**Student:** You call it a tunnelling front, but every trap can empty at any moment. Where is the boundary?

**Lecturer:** Start with one trap. Take electron traps of one energy, all filled at $t=0$, at distance $x$ from the oxide/nitride interface. Elastic tunnelling into empty silicon states is the sole exit; recapture and exchange with the gate are excluded. For flat barriers, the WKB lifetime is

$$\tau(x)=\tau_0e^{2k_{ox}d+2k_Nx},\qquad k_N=\frac{\sqrt{2m_NE_t}}{\hbar},\quad k_{ox}=\frac{\sqrt{2m_{ox}B}}{\hbar}.$$

Here $d$ is the tunnel-oxide thickness, and $E_t$ and $B$ are the nitride and oxide band edges measured from the trap level. The $k$'s are amplitude decay constants, and $\tau_0$ is held constant. The occupancy is $f=e^{-t/\tau(x)}$. Define the front by $\tau(x_f)=t$, where $f=1/e$:

$$x_f(t)=\frac{\ln(t/\tau_0)-2k_{ox}d}{2k_N},\qquad t\ge\tau_i=\tau_0e^{2k_{ox}d}.$$

**Student:** That is a definition. Is the boundary sharp?

**Lecturer:** Substitute it back: $f=\exp[-e^{-2k_N(x-x_f)}]$. The profile moves without changing shape. From $f=1/10$ to $f=9/10$ its width is $\ln[\ln 10/\ln(10/9)]/(2k_N)$.

**Student:** There are still seven quantities: emptied depth, $t$, $\tau_0$, $k_N$, $k_{ox}$, $d$ and nitride thickness $L$.

**Lecturer:** Two dimensions, length and time, leave five groups. The lifetime law combines them further. Let $X=\int_0^L(1-f)\,dx$ be the emptied depth, $u=t/\tau_i$ and $\Lambda=2k_NL$. With $s=ue^{-2k_Nx}$,

$$2k_NX=\mathrm{Ein}(u)-\mathrm{Ein}(ue^{-\Lambda}),\qquad \mathrm{Ein}(z)=\int_0^z\frac{1-e^{-s}}{s}ds=\ln z+\gamma+E_1(z),$$

where $\gamma$ is Euler's constant and $E_1(z)=\int_z^\infty e^{-s}ds/s$. Thus $t$, $\tau_0$, $k_{ox}$ and $d$ enter through $u$ alone.

**Student:** Then show me where the logarithm fails.

**Lecturer:** Expand the integral in each regime.

| Regime | Result with leading correction |
|---|---|
| $u\ll1$, $\Lambda\to\infty$ | $2k_NX\simeq u-u^2/4$ |
| $u\gg1$, $\Lambda\to\infty$ | $2k_NX\simeq\ln u+\gamma+e^{-u}/u$ |
| $w=ue^{-\Lambda}\gg1$, $\Lambda\gg1$ | $2k_N(L-X)\simeq(e^{-w}/w)(1-1/w)$ |
| $\Lambda\ll1$, fixed $u$ | $X/L\simeq1-e^{-u}-\Lambda ue^{-u}/2$ |

Short $t$, or large $\tau_0$, $k_{ox}$ or $d$, gives the first row; the opposite changes raise $u$. Small $k_N$ or $L$ gives the last row: the lifetimes across the film then differ by the factor $e^\Lambda\simeq1+\Lambda$. For a thick film, the finite-thickness correction to $2k_NX$ is $-ue^{-\Lambda}$ while $w\ll1$.

The crossovers are $u=1$, where the front enters the nitride, $w=1$, where it reaches the far side, and $\Lambda=1$, between thin and thick films. At fixed $t$, the first is equivalently $d_*=\ln(t/\tau_0)/(2k_{ox})$.

The logarithm fails at both ends: in the thicker films the emptied depth joins the straight line $\ln u+\gamma$ only beyond $u\approx1$, and leaves it again to level off at $2k_NX=\Lambda$. The curves show the full result against $u$ for fixed $\Lambda=$ 12, 6 and 1. The thinnest film fills no logarithmic stretch at all; it goes directly from the early rise to complete emptying.

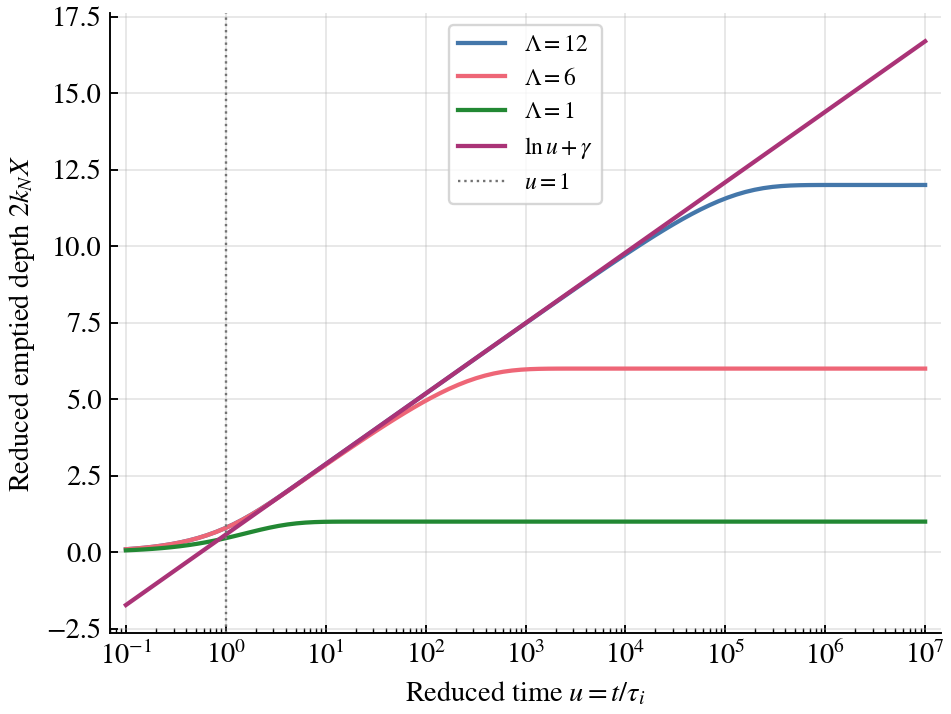

**Student:** Put in the SNOS device.

**Lecturer:** The tunnel oxide is 1.5 nm thick. The model assumes $L=$ 8 nm, $E_t=$ 1.5 eV, $B=$ 2.5 eV, $m_N=$ 0.5 $m_e$, $m_{ox}=$ 0.5 $m_e$ (with $m_e$ the free-electron mass) and $\tau_0=$ 10⁻¹³ s. Evaluate it at $t=$ 3 × 10⁸ s.

| Model quantity | Value |
|---|---|
| $k_N$ | 4.44 nm⁻¹ |
| $k_{ox}$ | 5.73 nm⁻¹ |
| Entry time $\tau_i$ | 2.90 × 10⁻⁶ s |
| Front $x_f$ | 3.64 nm |
| Advance per decade, $\ln10/(2k_N)$ | 0.259 nm |
| Front width, as defined above | 0.348 nm |
| Offset $X-x_f\simeq\gamma/(2k_N)$ | 0.0650 nm |
| Crossover oxide thickness $d_*$ | 4.32 nm |
| Crossover nitride thickness $1/(2k_N)$ | 0.113 nm |
| Far-side time $\tau_ie^\Lambda$ | 1.96 × 10²⁵ s |

**Student:** You kept the barriers flat. What does a field do?

**Lecturer:** Let a prescribed uniform nitride field of magnitude $F$ push electrons toward the substrate, and let $q$ be the elementary charge. The oxide field is $rF$, with $r$ the nitride-to-oxide permittivity ratio and no interface charge; the field of the trapped charge is excluded. Expanding the square roots in the WKB integrals changes the exponent by

$$-2k_N\frac{qFx^2}{4E_t}-2k_{ox}d\left(\frac{qFx}{2B}+\frac{qrFd}{4B}\right).$$

At fixed $t$, the front therefore moves forward by

$$\Delta x\simeq qF\left[\frac{x_f^2}{4E_t}+\frac{k_{ox}d}{k_N}\left(\frac{x_f}{2B}+\frac{rd}{4B}\right)\right].$$

For assumed $F=$ 10⁵ V/cm and $r=$ 1.9, this gives 0.0416 nm; solving the full WKB condition gives 0.0425 nm.

**Student:** And at large field?

**Lecturer:** The crossover is $F_c=E_t/(qL)$, here 1.88 × 10⁶ V/cm. Above it, traps beyond $x_F=E_t/(qF)$ reach the nitride band before the oxide. Count them as emptied there, with the same $\tau_0$. Their exponent is

$$2k_N\int_0^{x_F}\sqrt{1-y/x_F}\,dy=\frac{4k_NE_t}{3qF}.$$

It contains no $x$, so these traps share one lifetime and form no logarithmic front. They occupy a fraction $1-F_c/F$ of the film: the large-field limit is the whole film, with leading correction $-F_c/F$.